# Response of the interface-state conductance peak in an AlSiO/n-GaN capacitor

An AlSiO/n-GaN capacitor that has had its post-deposition anneal is biased into depletion, and the frequency of a small test signal is swept. The interface states give a parallel conductance $G_p$ per unit area, and $G_p/\omega$ passes through a peak as a function of the angular frequency $\omega$. In which direction, and how far, do the height and the frequency of this peak move under each of the following changes, made one at a time?

1. The density of interface states is halved.
2. Positive fixed charge is removed from the interface.
3. The capture cross-section falls to a quarter.
4. The gate is made more negative.
5. The capacitor is warmed.
6. The oxide thickness is doubled.

Changes 1 to 3 are assumed outcomes of a further anneal. The gate voltage is held in changes 1, 2, 3 and 5, and the band bending is held in change 6.

## Model and conventions

The elementary charge is $q>0$, signals vary as $e^{i\omega t}$, and charges, capacitances and conductances are per unit area. The results hold under these premises:

- The band bending $\phi$, counted positive in depletion, is uniform over the gate area.
- The donors, of density $N_D$, are fully ionised. The conduction electrons obey Boltzmann statistics and follow the signal without delay. Holes are left out.
- The states lie in the interface plane, exchange electrons with the conduction band, and are in equilibrium with it at the bias point.
- Their density $D_{it}$, per area and per energy, and their cross-section $\sigma$ are independent of energy. The Fermi level lies many $kT$ from both band edges.
- The signal moves the surface potential by much less than $kT/q$. The oxide has no loss or leakage, and there is no series resistance.

For an effective mass $m^*$, the effective density of states is $N_c=2(m^*kT/2\pi\hbar^2)^{3/2}$ and the mean thermal speed is $v=\sqrt{8kT/\pi m^*}$. The Fermi level lies $\xi=kT\ln(N_c/N_D)$ below the conduction band edge in the bulk, and $\Delta=\xi+q\phi$ below it at the interface. The electron density at the interface is $n_s=N_De^{-q\phi/kT}$.

## The peak

The occupancy $f$ of a state at energy $E$ obeys

$$\frac{df}{dt}=\sigma v\,[\,n_s(1-f)-n_1f\,],\qquad n_1=N_ce^{-(E_c-E)/kT},$$

where $E_c$ is the band edge at the interface. The steady solution is the Fermi function $f_0=n_s/(n_s+n_1)$. Define the capture time

$$\tau=\frac{1}{\sigma v n_s}.$$

A disturbed occupancy relaxes at the rate $\sigma v(n_s+n_1)=1/(\tau f_0)$. At the Fermi level $n_1=n_s$, so the emission time there equals $\tau$ and the relaxation time is $\tau/2$.

A small rise $\delta\psi=-\delta\phi$ of the surface potential changes $n_s$ by $n_sq\,\delta\psi/kT$. To first order the rate equation gives

$$\delta f=\frac{q\,\delta\psi}{kT}\,\frac{f_0(1-f_0)}{1+i\omega\tau f_0}.$$

The current that charges the states is $i\omega q\int D_{it}\,\delta f\,dE$, and dividing by $\delta\psi$ gives their admittance $Y_{it}$. Since $df_0/dE=-f_0(1-f_0)/kT$, the energy integral becomes an integral over occupancy. With the capacitance $C_{it}=q^2D_{it}$,

$$Y_{it}=i\omega C_{it}\int_0^1\frac{df_0}{1+i\omega\tau f_0}=\frac{C_{it}}{\tau}\ln(1+i\omega\tau).$$

The integrand has modulus at most 1. Extending the limits from the band edges $E_c$ and $E_v$ to 0 and 1 therefore changes the integral by at most $f_0(E_c)+1-f_0(E_v)$.

The depletion capacitance $C_d$ lies in parallel with $Y_{it}$. Writing the total as $G_p+i\omega C_p$ and putting $x=\omega\tau$ gives

$$\frac{G_p}{\omega}=q^2D_{it}\,g(x),\qquad g(x)=\frac{\ln(1+x^2)}{2x},\qquad C_p=C_d+C_{it}\frac{\arctan x}{x}.\tag{1}$$

The slope of $g$ has the sign of $2x^2/(1+x^2)-\ln(1+x^2)$. This expression starts from zero, rises until $x=1$ and then falls without bound, so $g$ has a single maximum. It lies at $x_{pk}$ = 1.98, where $g_{pk}=x_{pk}/(1+x_{pk}^2)$ = 0.402. The height $H$ and frequency $\nu$ of the peak are

$$H=g_{pk}\,q^2D_{it},\qquad \nu=\frac{x_{pk}}{2\pi}\,\sigma vN_D\,e^{-q\phi/kT}.\tag{2}$$

The height is thus fixed by the density of states, and the frequency by the capture rate. With primes marking values after a change,

$$\frac{H'}{H}=\frac{D_{it}'}{D_{it}},\qquad \frac{\nu'}{\nu}=\frac{\sigma'}{\sigma}\sqrt{\frac{T'}{T}}\,\exp\!\left(\frac{q\phi}{kT}-\frac{q\phi'}{kT'}\right).\tag{3}$$

A reading of $G_p/\omega$ taken at the old peak frequency changes by the factor

$$S=\frac{H'}{H}\,\frac{g(x_{pk}\,\nu/\nu')}{g_{pk}}.$$

## How the band bending responds

Equation (3) needs the new band bending, which follows from charge neutrality. For GaN of permittivity $\varepsilon_s$, one integration of Poisson's equation gives the space charge and its derivative $C_d=dQ_s/d\phi$:

$$Q_s=\sqrt{2\varepsilon_sN_DkT\,(u-1+e^{-u})},\qquad C_d=\frac{q\varepsilon_sN_D(1-e^{-u})}{Q_s},\qquad u=\frac{q\phi}{kT}.$$

Take the states to be acceptors above, and donors below, a neutral level lying $\Delta_0$ under $E_c$. Their net charge is then $Q_{it}=-qD_{it}(\Delta_0-\Delta)$. Let $Q_f$ be the net fixed sheet charge at the interface, polarisation charge included.

The gate carries the charge $C_{ox}(V_G-V_1+\Delta/q)$. Here $C_{ox}$ is the oxide permittivity divided by its thickness, and $qV_1$ is the gate work function minus the electron affinity of the semiconductor. The four charges sum to zero:

$$B(\phi)=C_{ox}\left(V_G-V_1+\frac{\Delta}{q}\right)+Q_s+Q_f+Q_{it}=0.\tag{4}$$

The slope $dB/d\phi=C_\Sigma=C_{ox}+C_d+C_{it}$ is positive, which yields a rule for the sign. Make the change with $\phi$ frozen, and call the resulting value of $B$ the surplus $\delta Q$. **A positive surplus lowers the band bending and so, at fixed $\sigma$ and $T$, raises the peak frequency; a negative surplus does the opposite.** Following the tangent of $B$ gives the size:

$$\phi'-\phi\approx-\frac{\delta Q}{C_\Sigma'}.\tag{5}$$

Here $C_\Sigma'$ is evaluated with the new parameters at the old band bending. Below, an *estimate* uses (5) in (3), and a *solved* value uses the numerical root of (4) in (3).

## The reference capacitor

The field lies along the c axis. For GaN we use the compiled 300 K values of the static dielectric constant along c, 10.4 (Ioffe Institute), and of the band gap, 3.44 eV (Wing 2021). The parameters in the table are assumed, so the numerical results are those of the model.

| Assumed parameter | Value |
|---|---|
| AlSiO thickness | 40 nm |
| AlSiO relative permittivity | 7 |
| Donor density $N_D$ | 2 × 10¹⁶ cm⁻³ |
| Effective mass $m^*/m_e$ | 0.2 |
| State density $D_{it}$ | 4 × 10¹¹ cm⁻² eV⁻¹ |
| Cross-section $\sigma$ | 10⁻¹⁵ cm² |
| Neutral level depth $\Delta_0$ | 1.0 eV |
| Fixed charge $Q_f/q$ | 2 × 10¹¹ cm⁻² |

The capacitor is at 300 K with a band bending of 0.25 V, which by (4) requires $V_G-V_1$ = −0.554 V. The Fermi level at the interface lies $\Delta$ = 0.372 eV below the band edge, and the bound on the error from extending the integration limits is 5.6 × 10⁻⁷.

The capacitances $C_{ox}$, $C_d$ and $C_{it}$ are 155, 81.1 and 64.1 nF/cm², and their sum is 300 nF/cm². With $n_s$ = 1.26 × 10¹² cm⁻³ the capture time is 3.29 × 10⁻⁵ s. The peak has the height $H$ = 25.8 nF/cm² and lies at $\nu$ = 9.57 kHz.

## Change 1: half as many states

**Reasoning.** The height halves by (2). The capture time does not contain $D_{it}$, so the frequency would stay put at fixed band bending. At fixed gate voltage, however, the charge in the states matters. The Fermi level lies above the neutral level, so that charge is negative, and removing half of it leaves a positive surplus. The peak becomes lower and moves to higher frequency.

**Calculation.** The surplus is $\delta Q=\tfrac12qD_{it}(\Delta_0-\Delta)$ = 20.1 nC/cm², which gives an estimated frequency ratio of 18.2. The solved band bending falls by 72.9 mV and the ratio is 16.8. The new peak has a height of 12.9 nF/cm² and lies at 161 kHz.

A reading at the old peak frequency falls by a factor of 13.7. Treating that reading as a peak height would overstate the twofold improvement from the anneal.

## Change 2: less positive fixed charge

**Reasoning.** Removing positive charge leaves a negative surplus. The bands bend further, $n_s$ drops and capture slows. The peak moves to lower frequency at unchanged height.

**Calculation.** Assume that the anneal removes 5 × 10¹⁰ elementary charges per cm², so that $\delta Q$ = −8.01 nC/cm². The estimated frequency ratio is 0.356. The solved band bending rises by 26.9 mV, the ratio is 0.353, and the peak lies at 3.38 kHz.

Equation (4) contains $Q_f$ and $V_G$ in the combination $C_{ox}V_G+Q_f$. Raising the gate voltage by 51.7 mV therefore restores the original curve.

## Change 3: a quarter of the cross-section

**Reasoning.** The cross-section does not appear in (4), so the surplus is zero and the band bending stays the same. The capture time becomes four times as long. The whole curve slides to a quarter of the frequency and keeps its height.

**Calculation.** The peak moves to 2.39 kHz. At the old peak frequency $x$ is now $4x_{pk}$, which gives $S$ = 0.652. That reading drops by 35 % although no state has been removed.

## Change 4: a more negative gate

**Reasoning.** A gate step gives the surplus $\delta Q=C_{ox}\,\delta V_G$. For a negative step the depletion deepens and the peak moves to lower frequency. The Fermi level moves to deeper states, and since these have the same density the height is unchanged. By (3) and (5), the local slope is one decade of frequency per $\ln 10\,(kT/q)\,C_\Sigma/C_{ox}$ = 115 mV of gate voltage.

**Calculation.** For a step of −0.1 V the estimated frequency ratio is 0.136. The solved band bending rises by 52.4 mV and the ratio is 0.132. The peak lies at 1.26 kHz and now samples states around 0.424 eV below the band edge.

## Change 5: a higher temperature

Assume that $D_{it}$, $\sigma$, $m^*$, $N_D$, $Q_f$, $V_1$, $\Delta_0$ and both permittivities are independent of temperature.

**Reasoning.** The response of each state scales as $1/kT$, while the energy width of the responding states scales as $kT$. The two factors cancel, so the height stays the same.

Three effects raise the frequency. The thermal speed grows, and the Boltzmann factor at a given band bending grows. In addition $\xi$ grows, which at frozen $\phi$ makes both the gate charge and the charge in the states more positive. The fall of $Q_s$ with temperature opposes this third effect:

$$\delta Q=(C_{ox}+C_{it})\,\frac{\xi'-\xi}{q}+(Q_s'-Q_s).$$

**Calculation.** On warming to 350 K, the thermal speed contributes a factor of 1.08 and the Boltzmann factor at frozen $\phi$ a factor of 3.98. The two terms of the surplus are 5.98 and −0.351 nC/cm². Their sum is positive and contributes a further factor of 1.86, for an estimated ratio of 8.00.

The solved band bending falls by 18.6 mV and the ratio is 7.97. The peak lies at 76.3 kHz.

## Change 6: twice the oxide thickness

**Reasoning.** With the gate voltage readjusted to hold $\phi$, nothing in (1) changes, so the peak of $G_p/\omega$ keeps its height and frequency. The terminal admittance $Y_t$ does change, because the oxide is in series:

$$\frac{1}{Y_t}=\frac{1}{i\omega C_{ox}}+\frac{1}{G_p+i\omega C_p}.\tag{6}$$

Its real part $G_t$ obeys

$$\frac{G_t}{\omega}=\frac{G_p/\omega}{(1+C_p/C_{ox})^2+(G_p/\omega C_{ox})^2}.$$

Halving $C_{ox}$ enlarges both terms of the denominator, so the terminal conductance falls. Keeping the first term gives the estimated ratio $[(C_{ox}+C_p)/(C_{ox}+2C_p)]^2$, which lies between 1/4 and 1.

**Calculation.** At the frequency $\nu$, $C_p$ is 117 nF/cm² and the estimated ratio is 0.489. The full expression takes $G_t/\omega$ from 8.31 to 4.03 nF/cm², a ratio of 0.485. Both values lie below $H$, so the oxide term must be subtracted according to (6) before (2) is applied.

## The six responses compared

| Change | Height $H'/H$ | Estimated $\nu'/\nu$ | Solved $\nu'/\nu$ | Reading $S$ |
|---|---|---|---|---|
| 1. Half the states | 1/2 | 18.2 | 16.8 | 0.0728 |
| 2. Less fixed charge | 1 | 0.356 | 0.353 | 0.771 |
| 3. Quarter cross-section | 1 | 1/4 | 1/4 | 0.652 |
| 4. More negative gate | 1 | 0.136 | 0.132 | 0.449 |
| 5. Warmer | 1 | 8.00 | 7.97 | 0.300 |
| 6. Thicker oxide | 1 | 1 | 1 | 1 |

In the four cases where the band bending moves, the estimated frequency ratio exceeds the solved one, by 8.7 % in the worst case.

The plot below shows $G_p/\omega$ from (1) against the signal frequency for the reference capacitor and after each of changes 1 to 5, with the solved band bending; change 6 leaves the reference curve as it is. On the logarithmic axis, changes 2 to 5 slide the curve sideways without altering its shape, and only change 1 also lowers it. Each curve crosses the vertical line at the old peak frequency, 9.57 kHz, at the value $SH$.

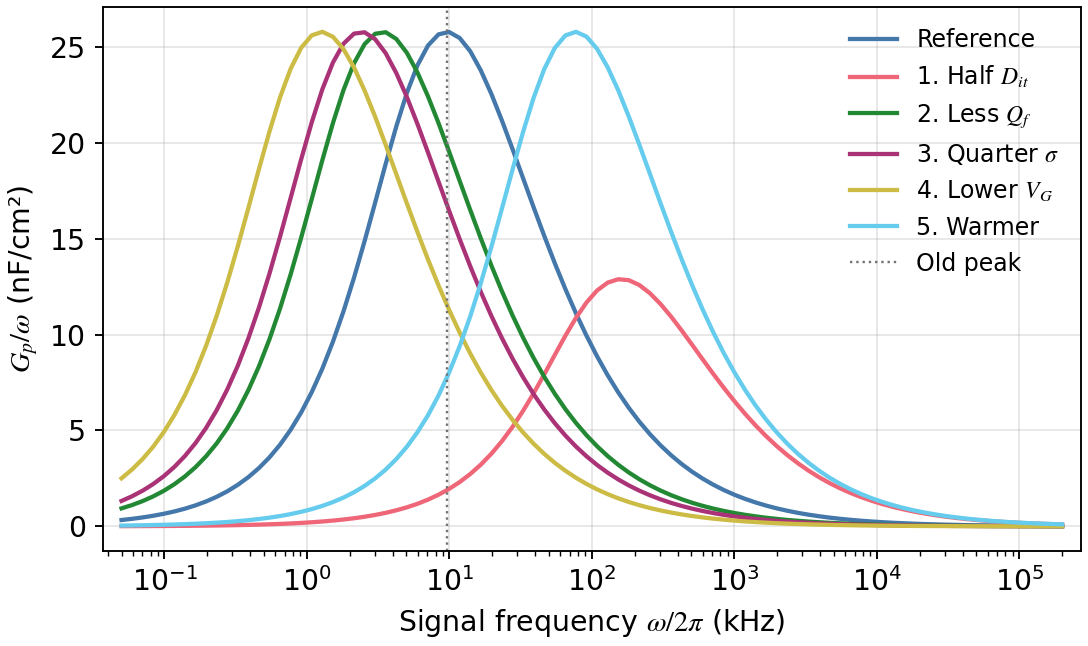

The fixed-frequency reading falls in each of changes 1 to 5, although the density of states falls in just one of them. The height of the swept peak separates that case from the others, through $D_{it}=H/(g_{pk}q^2)$ = 2.49 $H/q^2$.

Changes 2 and 3 both move the peak down in frequency at constant height, and the capacitance tells them apart. By (1), $C_p$ tends to $C_d$ for $\omega\tau\gg1$. The smaller cross-section leaves this limit at 81.1 nF/cm², whereas the loss of fixed charge lowers it to 76.7 nF/cm².